# The Keldysh formula for $G^<$ and the memory of the initial state

**Model and conventions.** Set $\hbar=1$ and take the initial time $t_0=0$. For $t>0$, noninteracting fermions of one spin direction evolve with the constant Hamiltonian

$$H=\varepsilon\,d^\dagger d+\sum_k\varepsilon_k c_k^\dagger c_k+\sum_kV_k\,(d^\dagger c_k+c_k^\dagger d),$$

whose one-particle matrix is $h$. The $V_k$ are real, and $V^2=\sum_kV_k^2$ is finite. The $\varepsilon_k$ form one continuous band of finite width, inside which $\Gamma(\omega)=2\pi\sum_kV_k^2\,\delta(\omega-\varepsilon_k)$ is continuous and positive. Operators without a time argument are taken at $t=0$. Define

$$G^R(t,t')=-i\theta(t-t')\langle\{d(t),d^\dagger(t')\}\rangle,\qquad G^<(t,t')=i\langle d^\dagger(t')\,d(t)\rangle,$$

and $G^A(t,t')=G^R(t',t)^*$. The occupation of the level is $n(t)=-iG^<(t,t)$. Fourier transforms are $X(\omega)=\int d\tau\,e^{i\omega\tau}X(\tau)$, and $f$ is the Fermi function at chemical potential $\mu$ and temperature $T>0$.

## Problem 1. Where does the initial value enter?

Express $d(t)$ through the operators at $t=0$.

**Solution.** The Heisenberg equation $i\dot c_k=\varepsilon_kc_k+V_kd$ integrates to

$$c_k(t)=e^{-i\varepsilon_kt}c_k-iV_k\int_0^tds\,e^{-i\varepsilon_k(t-s)}d(s).$$

Insert this into $i\dot d=\varepsilon d+\sum_kV_kc_k$:

$$(i\partial_t-\varepsilon)\,d(t)-\int_0^tds\,\Sigma^R(t-s)\,d(s)=\xi(t),$$

$$\Sigma^R(\tau)=-i\theta(\tau)\sum_kV_k^2e^{-i\varepsilon_k\tau},\qquad \xi(t)=\sum_kV_ke^{-i\varepsilon_kt}c_k.$$

Since $\{\xi(t),d^\dagger\}=0$, the function $G^R(t,0)$ solves the homogeneous equation with $G^R(0^+,0)=-i$. Since $H$ is constant, $G^R(t,s)=G^R(t-s)$. Hence

$$d(t)=iG^R(t,0)\,d+\int_0^tds\,G^R(t,s)\,\xi(s).\tag{1}$$

The first term carries the initial value. The second starts at zero, and its upper limit supplies the source $\xi(t)$ on differentiation.

## Problem 2. Which terms does $G^<$ contain?

Find $G^<$ for an initial state with $\langle d^\dagger d\rangle=n_0$, $\langle d^\dagger c_k\rangle=\rho_{kd}$ and $\langle c_q^\dagger c_k\rangle=f(\varepsilon_k)\delta_{kq}+\delta\rho_{kq}$.

**Solution.** The product of (1) and its adjoint needs two further averages. One is

$$\Lambda(s)=\langle d^\dagger\xi(s)\rangle=\sum_kV_ke^{-i\varepsilon_ks}\rho_{kd}.$$

The other is $i\langle\xi^\dagger(s')\xi(s)\rangle=\Sigma^<(s-s')+\delta\Sigma^<(s,s')$, where

$$\Sigma^<(\omega)=if(\omega)\Gamma(\omega),\qquad \delta\Sigma^<(s,s')=i\sum_{kq}V_kV_q\,e^{-i\varepsilon_ks+i\varepsilon_qs'}\delta\rho_{kq}.$$

Let a dot denote a time integral from $0$ to $\infty$; the step functions in $G^R$ and $G^A$ cut it off at $t$ or $t'$. With $G^<(0,0)=in_0$,

$$G^<(t,t')=(G^R\cdot\Sigma^<\cdot G^A)(t,t')+G^R(t,0)\,G^<(0,0)\,G^A(0,t')+C(t,t'),\tag{2}$$

$$\begin{aligned}C(t,t')={}&(G^R\cdot\Lambda)(t)\,G^A(0,t')-G^R(t,0)\,(\Lambda^*\cdot G^A)(t')\\&+(G^R\cdot\delta\Sigma^<\cdot G^A)(t,t').\end{aligned}$$

Equation (2) is the Keldysh formula with its initial-state terms. In an *uncoupled preparation*, the level and a thermal band are independent until $t=0$. Then $\rho_{kd}=\delta\rho_{kq}=0$, so $C=0$.

## Problem 3. Why is $C$ called the vertical-track term?

In a *coupled preparation*, the whole system is in equilibrium before $t=0$, with level energy $\varepsilon_i$ and one-particle matrix $h_i$. Evaluate $\Lambda$ and $\delta\Sigma^<$, and find their late-time limits.

**Solution.** The density matrix is

$$\rho=f(h_i)=\frac{1}{2}+k_BT\sum_m(z_m-h_i)^{-1},\qquad z_m=\mu+2\pi i\left(m+\frac{1}{2}\right)k_BT,$$

summed symmetrically over the integers $m$. Block inversion gives the level element of the resolvent,

$$G_i(z)=\frac1{z-\varepsilon_i-\Sigma(z)},\qquad \Sigma(z)=\int\frac{d\omega}{2\pi}\frac{\Gamma(\omega)}{z-\omega}.$$

The $kd$ element is $V_kG_i/(z-\varepsilon_k)$. The $kq$ element exceeds its uncoupled value by $V_kV_qG_i/[(z-\varepsilon_k)(z-\varepsilon_q)]$. Therefore

$$\Lambda(s)=k_BT\sum_m\varphi_m(s)\,G_i(z_m),$$

$$\delta\Sigma^<(s,s')=ik_BT\sum_m\varphi_m(s)\,G_i(z_m)\,\varphi_m(-s'),$$

$$\varphi_m(s)=\int\frac{d\omega}{2\pi}\frac{\Gamma(\omega)\,e^{-i\omega s}}{z_m-\omega}.$$

These Matsubara sums are the Fourier form of integrals along the vertical track of the time contour, from $0$ to $-i/k_BT$.

Each $\varphi_m(s)$ tends to zero for $|s|\to\infty$ by the Riemann–Lebesgue lemma. The bounds $|\varphi_m|\le V^2/|\mathrm{Im}\,z_m|$ and $|G_i(z_m)|\le1/|\mathrm{Im}\,z_m|$ make both sums converge uniformly. Thus $\Lambda$ and $\delta\Sigma^<$ are bounded and vanish at late times.

## Problem 4. When is the initial state forgotten?

For either preparation, find the limit of (2) as $t,t'\to\infty$ at fixed $t-t'$ if $h$ has no bound state.

**Solution.** Let $G(z)=[z-\varepsilon-\Sigma(z)]^{-1}$, so that $G^R(\omega)=G(\omega+i0)$. Inside the band the spectral function is $A=i(G^R-G^A)=\Gamma|G^R|^2$. Bound states are poles outside the band, with

$$E_b=\varepsilon+\Sigma(E_b),\qquad Z_b=\frac1{1-\Sigma'(E_b)}.$$

For $t>0$ the spectral representation reads

$$G^R(t,0)=-i\int\frac{d\omega}{2\pi}A(\omega)e^{-i\omega t}-i\sum_bZ_be^{-iE_bt}.\tag{3}$$

Assume from here on that no pole lies at a band edge and that the continuum part of (3) is absolutely integrable over $t$.

Without bound states, $G^R(t,0)\to0$ by the Riemann–Lebesgue lemma. This removes the second term of (2). It also removes the two $\Lambda$ terms, whose convolutions are bounded. The $\delta\Sigma^<$ term vanishes by dominated convergence and Problem 3. The first term equals

$$\int\frac{d\omega}{2\pi}e^{-i\omega(t-t')}\,g_t(\omega)\,\Sigma^<(\omega)\,g_{t'}(\omega)^*,\qquad g_t(\omega)=\int_0^td\tau\,e^{i\omega\tau}G^R(\tau).$$

As $g_t(\omega)\to G^R(\omega)$ uniformly, the limit depends on $t-t'$ alone and has the transform

$$G^<(\omega)=G^R(\omega)\,\Sigma^<(\omega)\,G^A(\omega)=if(\omega)A(\omega).\tag{4}$$

Neither $n_0$ nor $\varepsilon_i$ appears. The band's $\mu$ and $T$ remain.

## Problem 5. What does a bound state remember?

Repeat the limit with the poles of (3) present.

**Solution.** In (1), the coefficient of $c_k$ is $V_ke^{-i\varepsilon_kt}g_t(\varepsilon_k)$. Each pole contributes to it

$$V_kZ_b\,\frac{e^{-i\varepsilon_kt}-e^{-iE_bt}}{\varepsilon_k-E_b}.$$

The first exponential joins the continuum part to form $G^R(\varepsilon_k)$. The second joins the pole term of $iG^R(t,0)\,d$. At late times, therefore,

$$d(t)\to\sum_kV_kG^R(\varepsilon_k)e^{-i\varepsilon_kt}c_k+\sum_b\sqrt{Z_b}\,e^{-iE_bt}\gamma_b,$$

$$\gamma_b=\sqrt{Z_b}\left(d+\sum_k\frac{V_k\,c_k}{E_b-\varepsilon_k}\right).$$

The operator $\gamma_b$ annihilates the normalised bound state $|b\rangle$. Averages that mix the two sums are band integrals containing $e^{-i\omega t}$ or $e^{i\omega t'}$. They vanish by the Riemann–Lebesgue lemma, as does the $\delta\rho$ part of the continuum term. What remains is

$$G^<(t,t')\to i\int\frac{d\omega}{2\pi}fA\,e^{-i\omega(t-t')}+i\sum_{bb'}\sqrt{Z_bZ_{b'}}\,N_{bb'}\,e^{-iE_bt+iE_{b'}t'},\tag{5}$$

with $N_{bb'}=\langle\gamma_{b'}^\dagger\gamma_b\rangle$ fixed by the initial state. For the uncoupled preparation,

$$N_{bb'}=\sqrt{Z_bZ_{b'}}\left[n_0+\int\frac{d\omega}{2\pi}\frac{f\,\Gamma}{(E_b-\omega)(E_{b'}-\omega)}\right].\tag{6}$$

The integral in (6) stems from the first term of (2). With a bound state, even that term fails to reduce to the band contribution (4).

At $t=t'$, a single bound state leaves a constant, history-dependent addition to $n$. Oscillations require two, and their frequency is $|E_2-E_1|$. For example, take an uncoupled preparation with a full band, $f=1$. By $\{d(t),d^\dagger(t)\}=1$, the squared moduli of the band coefficients in (1) sum to $1-|G^R(t,0)|^2$. Then

$$n(t)=1-(1-n_0)|G^R(t,0)|^2,$$

which for two bound states approaches

$$1-(1-n_0)\left[Z_1^2+Z_2^2+2Z_1Z_2\cos\big((E_2-E_1)t\big)\right].$$

The Hamiltonian sets the frequency, and the preparation sets the amplitude.

## Problem 6. When does a level split off below a narrow d band?

Represent a narrow Ni d band by a model band centred at zero, with the assumed form $\Gamma(\omega)=2\sqrt{V^2-(\omega/2)^2}$ for $|\omega/2|<V$. Find the bound states and $A(\omega)$.

**Solution.** The band integral gives

$$\Sigma(z)=\frac{1}{2}\left(z-\sqrt{z^2-4V^2}\right),$$

on the branch with $\Sigma\to V^2/z$ at large $|z|$. Equivalently, $z=\Sigma+V^2/\Sigma$, with $|\Sigma|<V$ off the band. The pole condition becomes $\Sigma=V^2/\varepsilon$, which has one solution for $|\varepsilon|>V$ and none for $|\varepsilon|<V$. Using $\Sigma'=(1-V^2/\Sigma^2)^{-1}$,

$$E_b=\varepsilon+\frac{V^2}{\varepsilon},\qquad Z=1-\frac{V^2}{\varepsilon^2}.$$

A state thus splits off below the band for $\varepsilon<-V$. Inside the band, $\Sigma^R=(\omega-i\Gamma)/2$ gives

$$A(\omega)=\frac{2\sqrt{V^2-(\omega/2)^2}}{\varepsilon^2-\varepsilon\omega+V^2}.$$

For $|\varepsilon|\ne V$ the denominator is positive throughout the band. The square-root edges then make the continuum part of (3) decay as $t^{-3/2}$, so the integrability premise holds.

## Problem 7. How much memory does the split-off level keep?

Assume $V=1.0$ eV, $\mu=1.5$ eV and $\varepsilon=-1.5$ eV, at $T=300$ K. The results belong to this model and are not properties of nickel. Find the final occupation $n_\infty$ for four histories: uncoupled with $n_0=0$ or $1$, and coupled with $\varepsilon_i=0$ or $\varepsilon$. Compare with an assumed shallower level at $-0.5$ eV.

**Solution.** The band is 4.0 eV wide. The bound state lies at $E_b=-2.17$ eV, which is 0.167 eV below the band edge, and has $Z=0.556$. With one bound state, (5) gives

$$n_\infty=n_c+ZN_{bb},\qquad n_c=\int\frac{d\omega}{2\pi}fA=0.432.$$

For the uncoupled histories, (6) gives $N_{bb}=Z(n_0+K)$, where

$$K=\int\frac{d\omega}{2\pi}\frac{f\,\Gamma}{(E_b-\omega)^2}=0.795.$$

For $\varepsilon_i=0$, all eigenstates $|\omega\rangle$ of $h_i$ lie in the band, and their weight on the level is $|\langle d|\omega\rangle|^2=\Gamma/(2\pi V^2)$. Taking the matrix element of $h-h_i=\varepsilon|d\rangle\langle d|$ gives

$$(E_b-\omega)\langle b|\omega\rangle=\varepsilon\sqrt Z\,\langle d|\omega\rangle.$$

Hence $N_{bb}=\int d\omega\,f\,|\langle b|\omega\rangle|^2=ZK\varepsilon^2/V^2$. For $\varepsilon_i=\varepsilon$, the system stays in equilibrium and $N_{bb}=f(E_b)$.

| History | $N_{bb}$ | $n_\infty$ |
|---|---|---|
| uncoupled, $n_0=0$ | 0.442 | 0.677 |
| uncoupled, $n_0=1$ | 0.997 | 0.986 |
| coupled, $\varepsilon_i=0$ | 0.994 | 0.984 |
| coupled, $\varepsilon_i=\varepsilon$ | 1.000 | 0.988 |

The first two histories differ in $n_\infty$ by $Z^2=0.309$, the surviving second term of (2). The third starts from $n_0=\int d\omega\,f\Gamma/(2\pi V^2)=0.928$. Dropping $C$ there would give $N_{bb}=Z(n_0+K)=0.957$ instead of 0.994, so the vertical-track term survives as well.

The shallower level has $|\varepsilon|<V$ and no bound state. Equation (4) then applies, and all four histories end at the same occupation, $n_\infty=0.966$.

The plot below shows $n_\infty$ against $\varepsilon/V$ for the four histories, at fixed $V=1.0$ eV, $\mu=1.5$ eV and $T=300$ K. The curves coincide until the bound state splits off at $\varepsilon=-V$; below that, the two uncoupled histories differ by $Z^2$, which grows as the level deepens. The three histories that start with a full or nearly full level stay close together, because each leaves the bound state almost completely occupied.

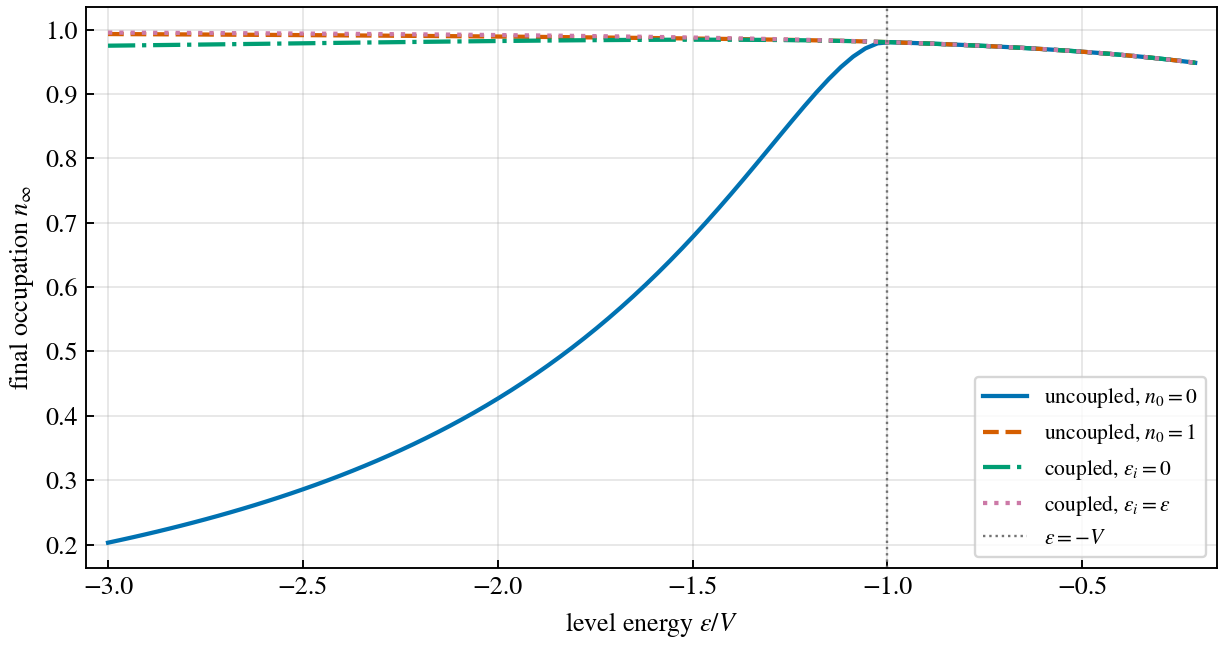

